\section{Pattern shift through focus from unequal first orders}

A periodic line pattern is imaged by three plane waves: the zeroth diffraction order along the optical axis and the two first orders inclined symmetrically to it. If the first orders have unequal amplitudes, the lines move sideways when the wafer moves through focus. The problem derives this shift, evaluates it for EUV imaging, and finds the pattern displacement that best corrects it over a focus range.

\subsection*{Problem}

Lines of pitch $p=80\,\mathrm{nm}$ at the wafer are imaged with light of wavelength $\lambda=13.5\,\mathrm{nm}$ through a pupil of numerical aperture $\mathrm{NA}=0.33$. The illumination is coherent and monochromatic, and the zeroth order reaches the wafer at normal incidence. The electric field is parallel to the lines, so that the fields of the orders add as scalars. The image is evaluated in vacuum and the lens is free of aberrations other than defocus.

The thick mask enters through the complex amplitudes of its diffraction orders. In units of a common reference field, their magnitudes in the image space have the assumed values $A_0=0.50$, $A_+=0.34$ and $A_-=0.28$. Both first orders carry the same mask phase $\psi_m$ relative to the zeroth order.

\begin{enumerate}
\item[(a)] Show that three orders pass the pupil, and find the phase $\psi(z)$ of the first orders relative to the zeroth at defocus $z$.
\item[(b)] Derive the displacement of the fundamental of the image. Evaluate it at $z=\pm40\,\mathrm{nm}$ for $\psi_m=0$.
\item[(c)] A bright line is bounded by two edges of equal intensity. For $\psi_m=0$ and $z=+40\,\mathrm{nm}$, find the displacement of its centre if the edges are $40\,\mathrm{nm}$ apart, and if they are $30\,\mathrm{nm}$ apart.
\item[(d)] Now let the mask phase have the assumed value $\psi_m=0.20\,\mathrm{rad}$. Find the displacement of the fundamental at $z=-40$, $0$ and $+40\,\mathrm{nm}$, and the constant pattern displacement that minimises the largest placement error in this focus range.
\end{enumerate}

\textbf{Conventions.} Fields vary in time as $e^{-i\omega t}$. The light travels toward $+z$, and $z=0$ is the nominal focal plane. The order $+$ travels toward $+x$. The origin of $x$ is placed where the two first orders have equal phase at $z=0$; a phase difference between them amounts to a translation of the pattern and is absorbed in this choice. All amplitudes $A_0$, $A_\pm$ are positive, and positive displacements point toward $+x$.

\subsection*{Solution}

\textbf{(a) Orders and defocus phase.} The order $m$ has the transverse wave number $2\pi m/p$, hence the direction sine $m\lambda/p$. For the first orders,
\begin{equation}
\sin\theta=\frac{\lambda}{p}=\frac{13.5\,\mathrm{nm}}{80\,\mathrm{nm}}=0.1688,
\qquad \theta=0.1696\,\mathrm{rad}.
\end{equation}
This is smaller than $\mathrm{NA}$, whereas the second orders would need a direction sine of $0.3375$, which exceeds $\mathrm{NA}$. The orders $0$ and $\pm1$ therefore pass, and all others are blocked.

Over a distance $z$ the zeroth order gains the phase $2\pi z/\lambda$, and each first order gains $(2\pi z/\lambda)\cos\theta$. The relative phase is
\begin{equation}
\psi(z)=\psi_m-\frac{2\pi z}{\lambda}\,(1-\cos\theta).
\end{equation}
With $\lambda=p\sin\theta$ and $(1-\cos\theta)/\sin\theta=\tan(\theta/2)$ this becomes
\begin{equation}
\psi(z)=\psi_m-q z\tan\frac{\theta}{2},\qquad q=\frac{2\pi}{p}.
\label{eq:psi}
\end{equation}
No small-angle approximation has been made. The numerical values are
\begin{equation}
q=0.07854\,\mathrm{nm^{-1}},\qquad
\tan\frac{\theta}{2}=0.08498.
\end{equation}
For $\psi_m=0$ and $z=+40\,\mathrm{nm}$,
\begin{equation}
\psi=-(0.07854\,\mathrm{nm^{-1}})(40\,\mathrm{nm})(0.08498)
=-0.2670\,\mathrm{rad}.
\end{equation}
At $z=-40\,\mathrm{nm}$ the phase has the same magnitude and the opposite sign.

\textbf{(b) Displacement of the fundamental.} Apart from a common phase factor, the field is
\begin{equation}
E(x)=A_0+A_+e^{i(\psi+qx)}+A_-e^{i(\psi-qx)} .
\end{equation}
Its squared magnitude contains three interference terms:
\begin{align}
I(x)={}&A_0^2+A_+^2+A_-^2+2A_0A_+\cos(qx+\psi)\nonumber\\
&+2A_0A_-\cos(qx-\psi)+2A_+A_-\cos 2qx .
\end{align}
Define the sum $S=A_++A_-$ and the difference $D=A_+-A_-$. Expanding the two cosines of period $p$ gives the fundamental
\begin{equation}
I_1(x)=2A_0\left(S\cos\psi\cos qx-D\sin\psi\sin qx\right).
\label{eq:fund}
\end{equation}
To read off its position, write it as one cosine, $I_1=F\cos(qx+\varphi)$ with $F>0$. Comparison of the coefficients of $\cos qx$ and $\sin qx$ yields
\begin{equation}
F\cos\varphi=2A_0S\cos\psi,\qquad F\sin\varphi=2A_0D\sin\psi .
\label{eq:phase}
\end{equation}
The maximum lies at $qx=-\varphi$. For $\cos\psi>0$ the angle $\varphi$ lies between $-\pi/2$ and $\pi/2$, and division of the two relations gives the displacement
\begin{equation}
\boxed{\;x_1(z)=-\frac{p}{2\pi}\arctan\!\left[\frac{A_+-A_-}{A_++A_-}\tan\psi(z)\right]\;}
\label{eq:shift}
\end{equation}
For $\cos\psi<0$ the quadrant of $\varphi$ follows from the signs in \eqref{eq:phase}, which adds half a pitch to the value of \eqref{eq:shift}, modulo $p$. Unequal amplitudes thus leave the maximum at $x=0$ when $\psi=0$. When $\psi$ is an odd multiple of $\pi$, the maximum lies at $x=p/2$, modulo $p$: the contrast of the fundamental is reversed.

The amplitude ratio in the present model is
\begin{equation}
r=\frac{D}{S}=\frac{0.34-0.28}{0.34+0.28}=0.09677.
\end{equation}
At $z=+40\,\mathrm{nm}$ equation \eqref{eq:shift} gives
\begin{equation}
x_1=-\frac{80\,\mathrm{nm}}{2\pi}
\arctan\left[(0.09677)\tan(-0.2670)\right]
=0.337\,\mathrm{nm}.
\end{equation}
Because $\psi$ changes sign with $z$, the displacement at $z=-40\,\mathrm{nm}$ is $-0.337\,\mathrm{nm}$. The line moves by $0.674\,\mathrm{nm}$ between the two planes.

\textit{Check of the sign and the scale.} If $A_-=0$, then $r=1$, and for $\psi_m=0$ equations \eqref{eq:psi} and \eqref{eq:shift} give $x_1=z\tan(\theta/2)$. This is the bisector of the directions of the two remaining waves, along which their relative phase is constant. The stronger first order therefore pulls the downstream image toward its own side. Differentiating \eqref{eq:shift} with \eqref{eq:psi} gives, for general $r$,
\begin{equation}
\frac{dx_1}{dz}=\frac{r\tan(\theta/2)}{\cos^2\psi+r^2\sin^2\psi}.
\label{eq:slope}
\end{equation}
At $\psi=0$ the slope is $r\tan(\theta/2)=0.00822$. Extrapolated over $40\,\mathrm{nm}$, it gives $0.329\,\mathrm{nm}$; the difference from the value of $x_1$ comes from the growth of the slope with $|\psi|$.

The condition $\cos\psi>0$ sets the focus range in which \eqref{eq:shift} needs no change of quadrant. For $\psi_m=0$ the phase first reaches magnitude $\pi/2$ at
\begin{equation}
|z|=\frac{p}{4\tan(\theta/2)}=235\,\mathrm{nm}.
\end{equation}
There the term in $\cos qx$ of \eqref{eq:fund} vanishes. Since $D>0$, the fundamental has moved by a quarter pitch, toward $+x$ for positive defocus. The defocus of $40\,\mathrm{nm}$ lies within this range.

The plot below shows $x_1(z)$ from \eqref{eq:shift} for $A_-=0.28$, $0.14$ and $0$, with $A_+=0.34$, $\psi_m=0$, $p=80\,\mathrm{nm}$ and $\lambda=13.5\,\mathrm{nm}$ held fixed. With a single first order the displacement grows linearly with defocus. The closer the two amplitudes are, the smaller the displacement remains near focus and the more steeply it rises toward a quarter pitch at the end of the range.

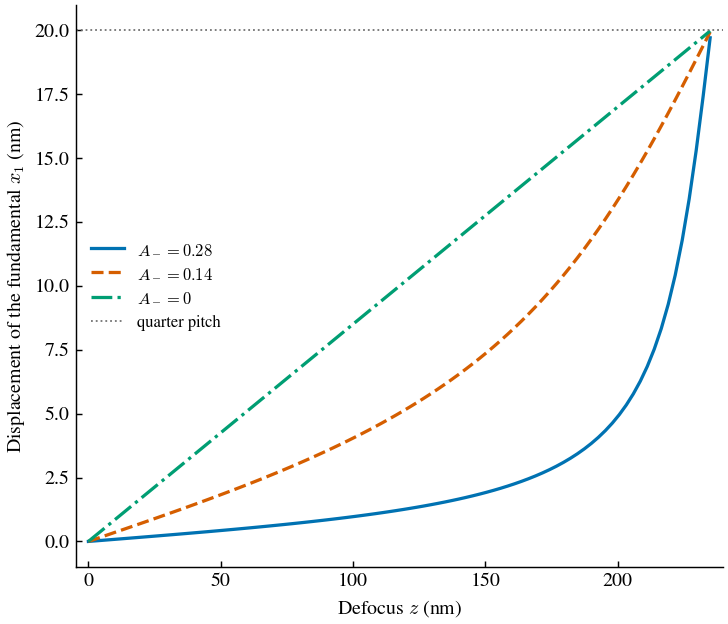

\textbf{(c) Displacement of a line with two edges.} The complete image also contains the second harmonic $G\cos2qx$, with $G=2A_+A_-$. This term stays centred on $x=0$ at every defocus, because the two first orders gain equal phases. A line centre can therefore move differently from the fundamental.

Let the edges lie at $qx=c+h$ and $qx=c-h$, where $h=\pi w/p$ for a line of width $w$. Equal intensity at the two edges requires
\begin{equation}
-2F\sin(c+\varphi)\sin h-2G\sin2c\,\sin2h=0 .
\end{equation}
Since $0<w<p$, the factor $\sin h$ is nonzero. Division by $-2\sin h$ gives
\begin{equation}
F\sin(c+\varphi)+2G\cos h\,\sin2c=0 .
\label{eq:centre}
\end{equation}

The width $w=40\,\mathrm{nm}$ equals half the pitch, so $h=\pi/2$ and $\cos h=0$. The solution for the bright line is $c=-\varphi$. Its centre moves by the full displacement of the fundamental, $0.337\,\mathrm{nm}$. The intensity at its edges is
\begin{equation}
I_{\rm edge}=A_0^2+A_+^2+A_-^2-G\cos2\varphi=0.254,
\end{equation}
in units of the squared reference field.

For $w=30\,\mathrm{nm}$ the second harmonic contributes. Squaring and adding the relations \eqref{eq:phase} gives the amplitude of the fundamental,
\begin{equation}
F=2A_0\sqrt{S^2\cos^2\psi+D^2\sin^2\psi}=0.5982,
\end{equation}
while $G=0.1904$ and $\cos h=0.3827$. The root of \eqref{eq:centre} that tends to zero with $\varphi$ is $c=0.01780$, so that
\begin{equation}
x_c=\frac{c}{q}=0.227\,\mathrm{nm}.
\end{equation}
Linearising \eqref{eq:centre} in $c$ and $\varphi$ shows the origin of the reduction:
\begin{equation}
x_c\simeq\frac{x_1}{1+4(G/F)\cos h}=0.227\,\mathrm{nm}.
\end{equation}
For a bright line narrower than half the pitch, $\cos h>0$ and the denominator exceeds one. The fixed second harmonic then holds the line back. A displacement measured from line edges must consequently be assigned to a line width before it is compared with \eqref{eq:shift}.

\textbf{(d) Mask phase and correction.} With a mask phase, equation \eqref{eq:psi} can be written as
\begin{equation}
\psi(z)=-q(z-z_0)\tan\frac{\theta}{2},\qquad
z_0=\frac{\psi_m}{q\tan(\theta/2)}=30.0\,\mathrm{nm}.
\end{equation}
The curve of displacement against defocus keeps its shape and moves along the focus axis by $z_0$. The fundamental is now undisplaced at $z=z_0$ and displaced at the nominal focus. Equations \eqref{eq:psi} and \eqref{eq:shift} give the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$z$ (nm) & $\psi$ (rad) & $x_1$ (nm)\\
\hline
$-40$ & $0.467$ & $-0.621$\\
$0$ & $0.20$ & $-0.250$\\
$+40$ & $-0.0670$ & $0.0827$\\
\hline
\end{tabular}
\end{center}

A translation of the mask pattern that moves its image by $d$ multiplies the first-order amplitudes by $e^{\mp iqd}$. It replaces $x$ by $x-d$ in the image at every defocus, and the placement error becomes $x_1(z)+d$. By \eqref{eq:slope}, $x_1$ increases monotonically with $z$ for $r>0$, so its extremes in the focus range lie at the two ends. The largest error is smallest when the errors at the ends are equal and opposite:
\begin{equation}
d=-\frac{x_1(-40\,\mathrm{nm})+x_1(+40\,\mathrm{nm})}{2}
=0.269\,\mathrm{nm}.
\end{equation}
The remaining error at either end has the magnitude
\begin{equation}
\frac{x_1(+40\,\mathrm{nm})-x_1(-40\,\mathrm{nm})}{2}
=0.352\,\mathrm{nm}.
\end{equation}
A constant displacement removes the mean of the two end values and leaves their difference unchanged. To remove the dependence on focus as well, the amplitudes themselves must be balanced: for $A_+=A_-$ the ratio $r$ vanishes, and by \eqref{eq:shift} so does the displacement at every defocus with $\cos\psi>0$.

\subsection*{Result}

For the assumed amplitudes and $\psi_m=0$, the fundamental of the $80\,\mathrm{nm}$ pitch pattern is displaced by $0.337\,\mathrm{nm}$ at $+40\,\mathrm{nm}$ defocus. A bright line of half-pitch width moves by the same amount, and one of width $30\,\mathrm{nm}$ by $0.227\,\mathrm{nm}$. With the assumed mask phase, a pattern displacement of $0.269\,\mathrm{nm}$ limits the placement error of the fundamental to $0.352\,\mathrm{nm}$ over the focus range.